\section{Floating potential of a non-emitting wall: limits and scaling}

\subsection{Premises and dimensionless groups}

An insulated body in a plasma charges until the currents that reach it cancel. We take the body to be a spherical probe tip of radius $a$ that absorbs every incident charge and emits none. The plasma is steady and unmagnetised, and the sheath is free of collisions and ionisation. The plasma contains electrons (mass $m$, temperature $T_e$), one species of singly charged positive ions ($M$, $T_i$) and, where stated, singly charged negative ions ($M_-$, $T_-$). Temperatures are in energy units and $e>0$ is the elementary charge. At the sheath edge the potential $V$ is zero, the electron density is $n_s$ and the negative-ion density is $\alpha n_s$. We write $\eta=-eV/T_e$, so that a tip at the floating potential $V_f$ repels electrons when $\eta_f=-eV_f/T_e$ is positive.

The equations of motion contain the potential through the energy $eV$, and Poisson's equation for $eV$ contains each density multiplied by $e^2/\epsilon_0$. The problem therefore connects ten quantities: $eV_f$, three temperatures, three masses, $a$, $n_se^2/\epsilon_0$ and $\alpha n_se^2/\epsilon_0$. With three independent dimensions they form seven groups, so
\begin{equation}
V_f=-\frac{T_e}{e}\,\Phi\!\left(\mu,\tau,\alpha,\gamma,\frac{M}{M_-},\frac{\lambda_D}{a}\right),
\end{equation}
where
\begin{equation}
\mu=\frac{m}{M},\qquad \tau=\frac{T_i}{T_e},\qquad \gamma=\frac{T_e}{T_-},\qquad
\lambda_D=\left(\frac{\epsilon_0T_e}{n_se^2}\right)^{1/2}.
\end{equation}
For a thin sheath, $\lambda_D/a\to0$, the absolute density and the radius drop out. If also $\tau=\alpha=0$, then $V_f$ is $T_e/e$ times a function of $\mu$. We find this reference limit first and then vary the parameters in turn.

The numbers refer to a model oxygen plasma with O$_2^+$ ions of mass $32$ amu and O$^-$ ions of mass $16$ amu. We assume $T_e=3$ eV, $T_i=0.1$ eV, $T_-=0.4$ eV, $n_s=10^{17}$ m$^{-3}$ and $a=1$ mm, and the results are those of this model. Its groups are $\mu=1.71 \times 10^{-5}$, $\tau=0.0333$, $\gamma=7.5$ and $\lambda_D/a=0.0407$.

\subsection{The reference limit}

Let cold ions enter a planar sheath with speed $u_s$, and define $w=T_e/(Mu_s^2)$. Conservation of flux and energy gives the ion density $n_s(1+2w\eta)^{-1/2}$. With Boltzmann electrons, and with $\xi$ the distance towards the wall in units of $\lambda_D$, Poisson's equation is
\begin{equation}
\frac{d^2\eta}{d\xi^2}=(1+2w\eta)^{-1/2}-e^{-\eta}.
\label{eq:poisson}
\end{equation}
For $\eta$ to grow from an edge of vanishing field, the space charge must be positive just inside the edge. The right-hand side begins as $(1-w)\eta$, so $w\le1$, which is Bohm's criterion. Throughout, we take the marginal case as a premise: at the edge the densities of positive and negative charge have equal slopes in $\eta$. Here this gives $w=1$ and $u_s=c_s=(T_e/M)^{1/2}$.

The electrons moving towards the wall are Maxwellian, and those whose normal velocity at the edge exceeds $v_f=(2\eta_fT_e/m)^{1/2}$ reach it. Their flux is
\begin{equation}
\Gamma_e=n_s\left(\frac{m}{2\pi T_e}\right)^{1/2}\int_{v_f}^\infty v\,e^{-mv^2/2T_e}\,dv
=n_s\left(\frac{T_e}{2\pi m}\right)^{1/2}e^{-\eta_f}.
\label{eq:flux}
\end{equation}
Setting $\Gamma_e=n_sc_s$ gives $\eta_f=\eta_0$, with
\begin{equation}
\eta_0=\frac12\ln\frac{1}{2\pi\mu},\qquad
V_f=-\frac{T_e}{2e}\ln\frac{M}{2\pi m}.
\label{eq:ref}
\end{equation}
In this notation Eq.~\eqref{eq:flux} reads $\Gamma_e=n_sc_s\,e^{\eta_0-\eta_f}$, the form used below. For O$_2^+$ we find $\eta_0=4.57$ and $V_f=-13.7$ V.

This potential is measured from the sheath edge. If the ions gain the speed $c_s$ by falling from rest without collisions, the presheath adds a drop $T_e/2e$. The tip then lies $(\eta_0+\tfrac12)T_e/e=15.2$ V below the distant plasma.

\subsection{Mass ratio}

The dependence on $\mu$ is logarithmic. Doubling the ion mass lowers $V_f$ by $(T_e/2e)\ln2=1.04$ V, which is the difference between O$^+$ and O$_2^+$ in the model. At large $\mu$ the premise of a repelling wall sets the bound $\mu<1/2\pi$, where $\eta_0$ changes sign. Protons, with $\eta_0=2.84$, and all heavier ions satisfy it.

At small $\mu$ a correction arises from the absorption itself: electrons that reach the wall are missing from the returning stream. The distribution is then a Maxwellian cut off at the return speed of an electron that just fails to reach the wall. Integrating it over velocity gives
\begin{equation}
n_e(\eta)=\frac{\nu}{2}\,e^{-\eta}\left[1+\operatorname{erf}\sqrt{\eta_f-\eta}\,\right],
\end{equation}
where the normalisation $\nu$ replaces $n_s$ in Eq.~\eqref{eq:flux}. At the edge $n_s=\nu A$ and $-dn_e/d\eta=\nu(A+B)$, with
\begin{equation}
A=1-\tfrac12\operatorname{erfc}\sqrt{\eta_f},\qquad
B=\frac{e^{-\eta_f}}{2\sqrt{\pi\eta_f}}.
\end{equation}
Equal slopes require $w=1+B/A$. The flux balance becomes $Aw^{-1/2}=e^{\eta_0-\eta_f}$, or
\begin{equation}
\eta_f=\eta_0-\ln A+\tfrac12\ln(1+B/A).
\label{eq:cut}
\end{equation}
To first order in $1-A$ and $B$ the correction is $1-A+B/2$, evaluated at $\eta_0$. There $B=(\mu/2\eta_0)^{1/2}$, and the asymptotic series of the complementary error function gives $1-A=B\,[1-1/(2\eta_0)+\dots]$. Hence
\begin{equation}
\eta_f-\eta_0=\frac32\left(\frac{\mu}{2\eta_0}\right)^{1/2}
\left[1-\frac{1}{3\eta_0}+O(\eta_0^{-2})\right].
\label{eq:cutasym}
\end{equation}
For O$_2^+$ this expansion gives $0.00190$, and the root of Eq.~\eqref{eq:cut} gives $0.00194$. The correction vanishes as $\mu\to0$, so Eq.~\eqref{eq:ref} is the small-$\mu$ limit of the cut-off model. We return to Boltzmann electrons for the remaining parameters.

\subsection{Ion temperature}

Treat the ions as a fluid with one-dimensional adiabatic pressure $p\propto n_i^3$ and temperature $T_i$ at the edge. Both $n_iu$ and $\tfrac12Mu^2+\tfrac32T_i(n_i/n_s)^2-T_e\eta$ are then constant across the sheath. Linearising about the edge gives $\delta n_i/n_s=-\eta T_e/(Mu_s^2-3T_i)$, and equality with the electron response $-\eta$ requires $Mu_s^2=T_e+3T_i$. The flux balance yields
\begin{equation}
\eta_f-\eta_0=-\tfrac12\ln(1+3\tau)=
\begin{cases}
-\tfrac32\tau+\tfrac94\tau^2+\dots, & 3\tau\ll1,\\[3pt]
-\tfrac12\ln3\tau-\dfrac{1}{6\tau}+\dots, & 3\tau\gg1.
\end{cases}
\label{eq:warm}
\end{equation}
Warm ions arrive faster, and a lower barrier suffices to balance them. The crossover lies at $\tau=1/3$, where ion and electron pressure contribute equally to $u_s^2$. The barrier stays positive while $1+3\tau<e^{2\eta_0}$.

\subsection{Negative ions}

Let the positive ions be cold again, and add negative ions with a Boltzmann distribution and $\gamma\ge1$. In units of $n_s$, the density of negative charge carriers is $N(\eta)=e^{-\eta}+\alpha e^{-\gamma\eta}$ and that of positive ions is $(1+\alpha)(1+2w\eta)^{-1/2}$. The space charge is positive where
\begin{equation}
N^{-2}>\frac{1+2w\eta}{(1+\alpha)^2}.
\end{equation}
In the marginal case the straight line on the right is the tangent to $N^{-2}$ at $\eta=0$, which fixes
\begin{equation}
w=\frac{1+\gamma\alpha}{1+\alpha}.
\end{equation}
A strictly convex function lies above its tangents, so convexity of $N^{-2}$ guarantees a monotonic sheath. Differentiating twice gives
\begin{equation}
\frac{d^2N^{-2}}{d\eta^2}=\frac{2e^{-2\eta}}{N^4}\,q(x),\qquad
q(x)=2\gamma^2x^2-(\gamma^2-6\gamma+1)\,x+2,
\end{equation}
where $x=\alpha e^{-(\gamma-1)\eta}$ is the local ratio of negative ions to electrons. The quadratic is positive for every $x\ge0$ if $\gamma^2-6\gamma+1<4\gamma$, that is, if
\begin{equation}
\gamma<\gamma_c=5+\sqrt{24}=9.90.
\end{equation}
This is the crossover in $\gamma$. Above it $q$ has two positive roots, which approach $2/\gamma^2$ and $1/2$ at large $\gamma$. For $\alpha$ between them the space charge just inside a marginal edge is negative, and no sheath of the assumed kind starts there. We take $1\le\gamma<\gamma_c$ from here on, a range that includes the oxygen model.

The negative-ion flux has the form of Eq.~\eqref{eq:flux} with $M_-$ and $T_-$ in place of $m$ and $T_e$. Dividing the current balance by $en_sc_s$ gives
\begin{equation}
\frac{(1+\alpha)^{3/2}}{(1+\gamma\alpha)^{1/2}}
=e^{\eta_0-\eta_f}+\frac{\alpha\kappa}{\sqrt\gamma}\,e^{-\gamma\eta_f},
\qquad \kappa=\left(\frac{M}{2\pi M_-}\right)^{1/2}.
\label{eq:neg}
\end{equation}
Let $\rho=\alpha\,(m/\gamma M_-)^{1/2}e^{-(\gamma-1)\eta_f}$ be the ratio of the negative-ion flux to the electron flux. Then
\begin{equation}
\eta_f=\eta_0+G+\ln(1+\rho),\qquad
G=\tfrac12\ln(1+\gamma\alpha)-\tfrac32\ln(1+\alpha).
\end{equation}
As long as $\rho\ll1$, the shift of the barrier is $G$, whose limits are
\begin{equation}
G=
\begin{cases}
\tfrac12(\gamma-3)\alpha-\tfrac14(\gamma^2-3)\alpha^2+\dots, & \gamma\alpha\ll1,\\[3pt]
\tfrac12\ln\gamma-\ln\alpha-\dfrac{3-1/\gamma}{2\alpha}+\dots, & \alpha\gg1.
\end{cases}
\end{equation}
The two logarithms in $G$ cross over at $\alpha=1/\gamma$ and $\alpha=1$. They express a competition: colder negative ions reduce the entry speed, while quasineutrality raises the number of positive ions per electron. At $\gamma=1$ the speed is unchanged and $G=-\ln(1+\alpha)$. For $\gamma>3$ the reduction of speed wins at small $\alpha$. The function $G$ then rises to a maximum at $\alpha_m$ and returns to zero at $\alpha_1$, where $(1+\alpha)^3=1+\gamma\alpha$:
\begin{equation}
\alpha_m=\frac{\gamma-3}{2\gamma},\qquad
\alpha_1=\frac{\sqrt{4\gamma-3}-3}{2}.
\end{equation}
In the model $\alpha_m=0.300$, with $G=0.196$, and $\alpha_1=1.10$.

At very large $\alpha$ the negative-ion flux must be kept, and the outcome depends on $\kappa$. If $\kappa>1$, Eq.~\eqref{eq:neg} gives $\eta_f\to(\ln\kappa)/\gamma$ as $\alpha\to\infty$. This is Eq.~\eqref{eq:ref} with negative ions in the role of the electrons. If $\kappa<1$, the barrier vanishes at a finite ratio $\alpha_0$. Putting $\eta_f=0$ and expanding the left-hand side of Eq.~\eqref{eq:neg} for large $\alpha$ gives
\begin{equation}
\alpha_0\simeq\frac{\sqrt\gamma\,e^{\eta_0}-\tfrac12(3-1/\gamma)}{1-\kappa}.
\end{equation}
The pair O$_2^+$, O$^-$ has $\kappa=0.564$, so the premise of a repelling tip holds in the model up to $\alpha_0=602$.

The density ratio $\alpha$ is varied in the figure, which compares the root of Eq.~\eqref{eq:neg} with $\eta_0+G$ for cold O$_2^+$ ions and O$^-$ ions at $\gamma=7.5$. The barrier rises slightly to its maximum at $\alpha_m$, returns to $\eta_0$ at $\alpha_1$ and then falls roughly as $-\ln\alpha$. The two curves separate only where the barrier has nearly vanished: there the negative-ion flux keeps $\eta_f$ positive up to $\alpha_0$, while $\eta_0+G$ has already changed sign.

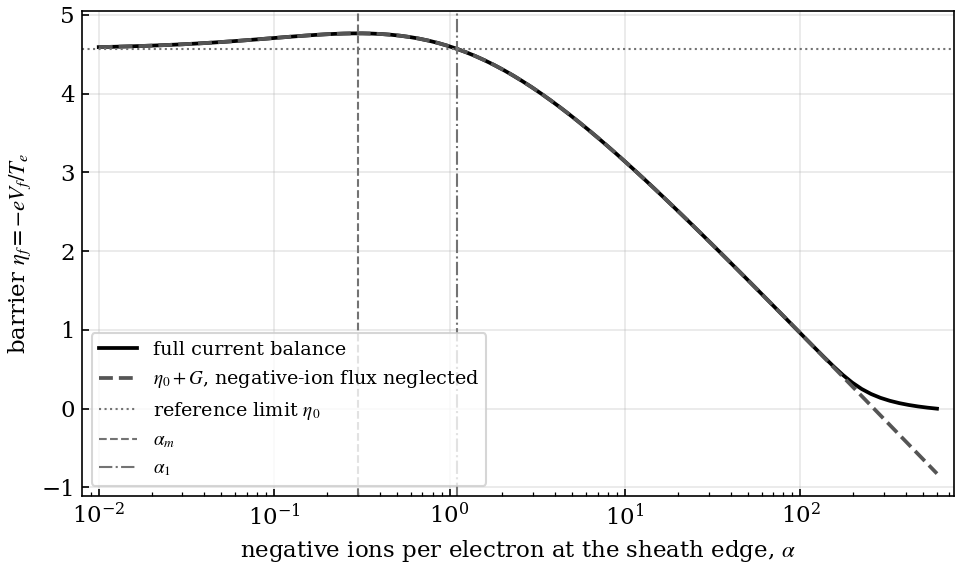

\subsection{Tip radius}

For a large tip we adopt a sharp-edge model with $\alpha=\tau=0$. The ions cross a sphere of radius $a+s$ with density $n_s$ and speed $c_s$, and all of them reach the tip. The electron flux at the tip is that of Eq.~\eqref{eq:flux}. The current balance $(a+s)^2=a^2e^{\eta_0-\eta_f}$ gives
\begin{equation}
\eta_f=\eta_0-2\ln(1+s/a).
\end{equation}
As the second premise of this model, $s$ is the planar thickness computed without the electrons and without the initial ion energy. Equation~\eqref{eq:poisson} becomes $d^2\eta/d\xi^2=(2\eta)^{-1/2}$. With zero field at the edge its first integral is $(d\eta/d\xi)^2=2(2\eta)^{1/2}$, and a second integration gives the Child law
\begin{equation}
s=\frac{\sqrt2}{3}\,(2\eta_f)^{3/4}\lambda_D.
\end{equation}
To first order in $\lambda_D/a$ we may replace $s$ by its value $s_0$ at $\eta_f=\eta_0$, so that in the sharp-edge model
\begin{equation}
\eta_f-\eta_0\simeq-\frac{2s_0}{a}=-\frac{2\sqrt2}{3}\,(2\eta_0)^{3/4}\,\frac{\lambda_D}{a}.
\label{eq:curv}
\end{equation}
The density now enters, through a shift of $V_f$ proportional to $T_e^{3/2}n_s^{-1/2}a^{-1}$. The expansion parameter $s_0/a$ reaches unity at the crossover radius $a=s_0=2.48\,\lambda_D$, which is $0.101$ mm in the oxygen model.

For a small tip, $\lambda_D/a\to\infty$ at fixed $\tau>0$, we take the potential to be the unscreened Coulomb potential. There is no sheath edge, so we refer the tip to the distant plasma and call its depth $\eta_pT_e/e$. Let that plasma be Maxwellian in both species, with $\alpha=0$. The effective radial potential of an attracted ion has no maximum. Conservation of energy and angular momentum then gives an ion of energy $E$ the collection cross-section $\pi a^2(1+\eta_pT_e/E)$. Averaging over the Maxwellian flux multiplies the thermal ion flux by $1+\eta_p/\tau$, and the balance with the retarded electrons is
\begin{equation}
e^{-\eta_p}=\sqrt\mu\left(\sqrt\tau+\frac{\eta_p}{\sqrt\tau}\right).
\label{eq:orbit}
\end{equation}
With $y=(\tau/\mu)^{1/2}$ this reads $(\eta_p+\tau)e^{\eta_p}=y$, so
\begin{equation}
\eta_p=W(ye^{\tau})-\tau,
\end{equation}
where $W$ is the principal branch of the Lambert function, defined by $We^W=z$ for argument $z$. The depth is positive for $\tau<1/\mu$. Expansion at small $y$, and iteration of $\eta_p=\ln y-\ln(\eta_p+\tau)$ at large $y$, give
\begin{equation}
\eta_p=
\begin{cases}
y-(1+\mu)y^2+\dots, & y\to0\ \text{at fixed }\mu,\\[3pt]
\ln y-\ln\ln y+\dots, & y\to\infty\ \text{at fixed }\tau.
\end{cases}
\end{equation}
The crossover from a power law to a logarithm lies at $y\sim1$, or $\tau\sim\mu$, whereas the ion temperature enters the thin-sheath result at $\tau\sim1/3$. The bracket in Eq.~\eqref{eq:orbit} is at least $2\sqrt{\eta_p}$, with equality at $\tau=\eta_p$. It follows that, for any ion temperature,
\begin{equation}
\eta_p\le\tfrac12W\!\left(\frac{1}{2\mu}\right).
\end{equation}
For O$_2^+$ the bound is $4.09$, below the value $\eta_0+\tfrac12=5.07$ of the reference limit measured from the same zero. At the assumed $T_i$ we have $y=44.1$ and $\eta_p=2.76$. The small tip floats $8.28$ V below the distant plasma, against $15.2$ V for the large one.

\subsection{Comparison for the oxygen model}

Each row of the table changes one premise of the reference limit, and all potentials are measured from the sheath edge.

\begin{center}
\begin{tabular}{lccc}
\hline
Case & Equation & $\eta_f$ & $V_f$ (V)\\
\hline
Reference limit, O$_2^+$ & \eqref{eq:ref} & $4.568$ & $-13.70$\\
O$^+$ in place of O$_2^+$ & \eqref{eq:ref} & $4.221$ & $-12.66$\\
Cut-off electron distribution & \eqref{eq:cut} & $4.570$ & $-13.71$\\
Warm ions, $\tau=0.0333$ & \eqref{eq:warm} & $4.520$ & $-13.56$\\
Finite radius, $a=1$ mm & \eqref{eq:curv} & $4.366$ & $-13.10$\\
Negative ions, $\alpha=\alpha_m$ & \eqref{eq:neg} & $4.764$ & $-14.29$\\
Negative ions, $\alpha=3$ & \eqref{eq:neg} & $4.067$ & $-12.20$\\
Negative ions, $\alpha=30$ & \eqref{eq:neg} & $2.127$ & $-6.38$\\
\hline
\end{tabular}
\end{center}

For the assumed parameters the cut-off shifts $V_f$ less than the ion temperature does, and the ion temperature less than the finite radius. Each of these three shifts is less than a tenth of the reference value. The largest shift in the table is that at $\alpha=30$, although the flux ratio there is as small as $\rho=6.3 \times 10^{-8}$. The negative ions produce this shift by changing the positive-ion flux per electron at the sheath edge, while the electrons still carry nearly all of the negative current to the tip.